# Bottom-up closure of a tapered TiN gate recess

## Problem

I fill a long metal-gate recess with TiN by chemical vapour deposition and treat it in cross-section. Each side wall is a plane that makes the angle $\alpha$ = 10° with the vertical, so the two walls enclose $2\alpha$. The recess widens upward, and its mouth lies in a horizontal field surface.

Data:

- depth from the bottom to the mouth plane, $H$ = 60 nm
- growth rate along the local surface normal, $R$ = 0.04 nm/s
- bottom shape: a sharp apex in parts (a) to (c), a flat floor of width $b$ = 4 nm in parts (d) and (e)

Premises: the growth is conformal, which here means that $R$ has the same value at every point of the surface, for every orientation and at all times. The substrate is rigid, growth starts everywhere at $t=0$, and the film keeps its volume after deposition.

Find:

- (a) the speed at which the apex of the V-shaped groove rises;
- (b) the apex height and the remaining width at the mouth plane after 150 s;
- (c) the time and film thickness at which the film reaches the mouth plane on the axis, and whether a void is enclosed;
- (d) the corresponding times for the recess with the flat floor;
- (e) what changes in (d) if the wall angle is reduced to 1°.

## Solution

### Setting up the surface

I put the origin at the initial apex, with $x$ horizontal and $z$ upward. The walls are $z=|x|\cot\alpha$, with $0<\alpha<\pi/2$.

With a constant normal rate, a point of the open space turns solid when the first film front reaches it. That happens when its shortest distance to the initial solid equals the film thickness

$$s=Rt .$$

The unit normal of the right wall, pointing into the groove, is $(-\cos\alpha,\ \sin\alpha)$. A point $(x,z)$ inside the groove therefore has the distance $z\sin\alpha-x\cos\alpha$ from the right wall plane and $z\sin\alpha+x\cos\alpha$ from the left one. The smaller of the two is

$$d(x,z)=z\sin\alpha-|x|\cos\alpha .$$

I have to check that the finite height of the walls does not spoil this. The foot of the perpendicular lies at the height $z-d\sin\alpha$, which is below the point itself. For a point at or below the mouth plane, the foot is thus on the real wall and not on its extension above the mouth. The field surface offers no shorter path either: its nearest point is a mouth edge, and that edge belongs to a wall.

Setting $d=s$ gives the film surface below the mouth plane:

$$z=\frac{Rt}{\sin\alpha}+|x|\cot\alpha .$$

The groove keeps its angle and shifts upward as a whole.

### (a) Apex speed

At $x=0$ the surface lies at

$$z_a(t)=\frac{Rt}{\sin\alpha},\qquad v_a=\frac{dz_a}{dt}=\frac{R}{\sin\alpha}.$$

The sine belongs in the denominator: a vertical shift at speed $v_a$ has the component $v_a\sin\alpha$ along the wall normal, and this component must equal $R$.

With the data,

$v_a$ = (0.04 nm/s) / sin 10° = 0.230 nm/s,

which is 5.76 times the normal rate. The apex is the intersection of two advancing planes, so $v_a$ is the speed of an intersection line. Each plane still advances along its normal at $R$.

**Check by area balance.** The open cross-section below the mouth plane is a triangle of height $H-z_a$ and area

$$A=(H-z_a)^2\tan\alpha .$$

It shrinks at the rate

$$-\frac{dA}{dt}=2(H-z_a)\tan\alpha\,\frac{R}{\sin\alpha}=R\,\frac{2(H-z_a)}{\cos\alpha}.$$

The last fraction is the combined length of the two exposed walls. The area lost per unit time is therefore $R$ times the growing length, as deposition at a uniform normal rate requires.

### (b) Profile after a partial fill

The initial mouth width is

$$w=2H\tan\alpha ,$$

which gives 2 × (60 nm) × tan 10° = 21.2 nm.

After 150 s the film thickness is $s$ = (0.04 nm/s) × (150 s) = 6 nm. The apex stands at

$z_a$ = (0.230 nm/s) × (150 s) = 34.6 nm.

The width left open at the mouth plane is

$$w(t)=2(H-z_a)\tan\alpha=w-\frac{2Rt}{\cos\alpha},$$

or 21.2 nm − 2 × (6 nm) / cos 10° = 8.97 nm. The subtracted term contains $1/\cos\alpha$ because the width is measured horizontally, while the film thickness is measured along the normal.

### (c) Reaching the mouth plane

I set $z_a=H$:

$$s_f=H\sin\alpha,\qquad t_f=\frac{H\sin\alpha}{R}.$$

The numbers are

- $s_f$ = (60 nm) × sin 10° = 10.4 nm,
- $t_f$ = (10.4 nm) / (0.04 nm/s) = 260 s.

Because $w=2H\tan\alpha$, the same thickness can be written $s_f=\tfrac12 w\cos\alpha$. It is smaller than half the mouth width by the factor $\cos\alpha$.

**No void is enclosed.** The initial solid contains, with each of its points, every point vertically below it; I let the substrate extend downward without limit. Suppose a point $P$ is solid at time $t$. Then some point $Q$ of the initial solid lies within $Rt$ of $P$. If I lower both by the same amount, their separation is unchanged and the lowered $Q$ is still in the initial solid. The lowered $P$ is therefore solid at time $t$ as well. Everything beneath a filled point is already filled, so no open pocket can be left under the film.

**A dimple remains.** Over the field, the film surface stands at $H+s_f$ when the apex reaches $H$. The dimple on the axis is then $s_f$ = 10.4 nm deep, measured from the field film.

### (d) Flat floor

I now put the origin at the centre of the floor. The walls start at $x=\pm b/2$, and their downward extensions meet at $z=-\tfrac12 b\cot\alpha$. The point where the displaced wall planes intersect is therefore at

$$z_v(t)=\frac{Rt}{\sin\alpha}-\frac b2\cot\alpha .$$

The floor itself rises at $R$, to $z=Rt$. The surface on the axis is the higher of the two:

$$z_0(t)=\max\left(Rt,\ \frac{Rt}{\sin\alpha}-\frac b2\cot\alpha\right).$$

The floor has shrunk to a line when both entries are equal. With $s_*=Rt_*$,

$$s_*\,\frac{1-\sin\alpha}{\sin\alpha}=\frac b2\,\frac{\cos\alpha}{\sin\alpha}
\quad\Longrightarrow\quad
s_*=\frac{b\cos\alpha}{2(1-\sin\alpha)} .$$

This gives

- $s_*$ = (4 nm) × cos 10° / [2 (1 − sin 10°)] = 2.38 nm,
- $t_*$ = (2.38 nm) / (0.04 nm/s) = 59.6 s.

Since $s_*<H$ here, a V-shaped stage follows, in which the new apex rises at $R/\sin\alpha$. It reaches the mouth plane when $z_v=H$:

$$s_{f,b}=H\sin\alpha+\frac b2\cos\alpha .$$

The thickness is 10.4 nm + 1.97 nm = 12.4 nm, and the time is

$t_{f,b}$ = (12.4 nm) / (0.04 nm/s) = 310 s.

The height of the film surface on the axis, measured from the initial bottom, develops as follows:

| Time (s) | Sharp apex (nm) | Flat floor (nm) |
|---|---|---|
| 50 | 11.5 | 2 |
| 150 | 34.6 | 23.2 |
| 250 | 57.6 | 46.2 |

In the first row the flat floor still exists and has risen at $R$. In the other two rows it has vanished, and the two columns differ by the constant height $\tfrac12 b\cot\alpha$ = 11.3 nm.

### (e) A slight taper

The time between the disappearance of the floor and the arrival of the apex at the mouth plane is

$$\Delta t=t_{f,b}-t_*=\frac{(H-s_*)\sin\alpha}{R}.$$

It is positive for every $\alpha$ between 0 and $\pi/2$ for which $s_*<H$. In that case the recess closes from the bottom upward, however small the taper.

I keep $H$, $b$ and $R$ and compare the two angles:

| Quantity | $\alpha$ = 10° | $\alpha$ = 1° |
|---|---|---|
| Apex speed $R/\sin\alpha$ (nm/s) | 0.230 | 2.29 |
| Floor vanishes, $t_*$ (s) | 59.6 | 50.9 |
| Mouth plane reached, $t_{f,b}$ (s) | 310 | 76.2 |
| Duration of apex rise, $\Delta t$ (s) | 250 | 25.3 |

The smaller taper gives the faster apex and the shorter interval between closure at the bottom and at the mouth. As $\alpha\to0$ at fixed $b$ and $H$, both $s_*$ and $s_{f,b}$ tend to $b/2$, and $\Delta t$ tends to zero. With vertical walls, the side films meet over the remaining depth at the same moment.

The plot below shows $t_*$ and $t_{f,b}$ against the wall angle, with $H$ = 60 nm, $b$ = 4 nm and $R$ = 0.04 nm/s held fixed. The vertical gap between the curves is $\Delta t$. It closes as the walls approach the vertical, mainly because $t_{f,b}$ falls, while $t_*$ changes little.

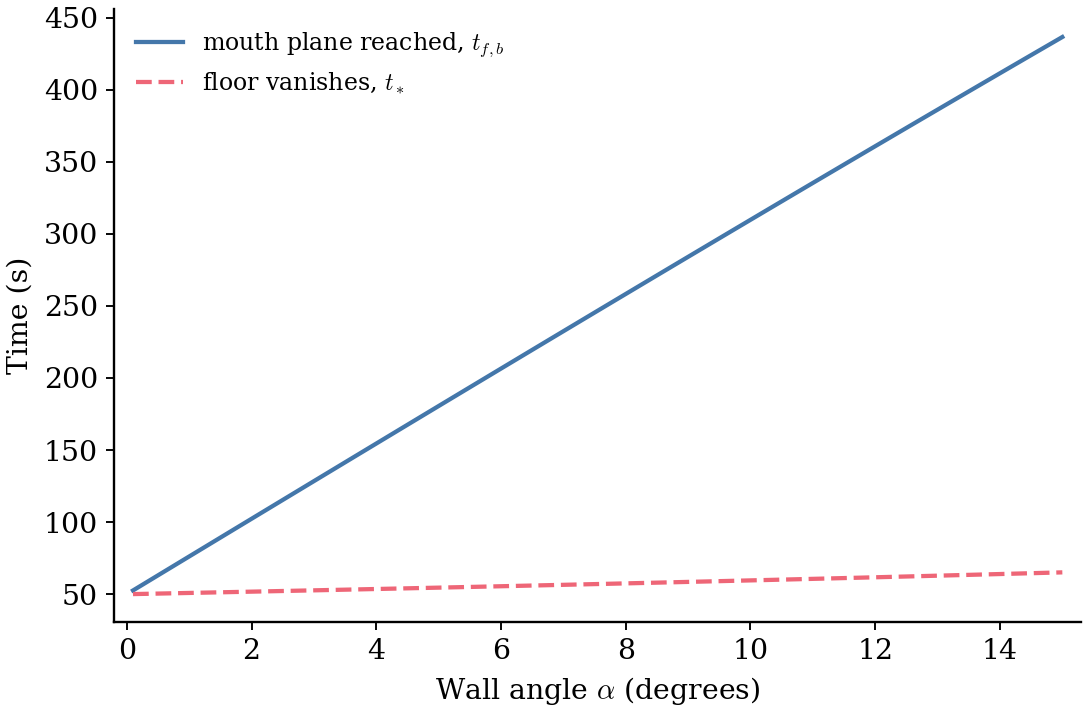

## Answers

- (a) The apex rises at $R/\sin\alpha$ = 0.230 nm/s.
- (b) After 150 s the apex is at 34.6 nm, and 8.97 nm of the mouth width is open.
- (c) The apex reaches the mouth plane after 260 s, at a film thickness of 10.4 nm, with no enclosed void.
- (d) The flat floor vanishes after 59.6 s, and the apex reaches the mouth plane after 310 s.
- (e) At 1° the recess still closes upward, with an apex speed of 2.29 nm/s and a rise lasting 25.3 s.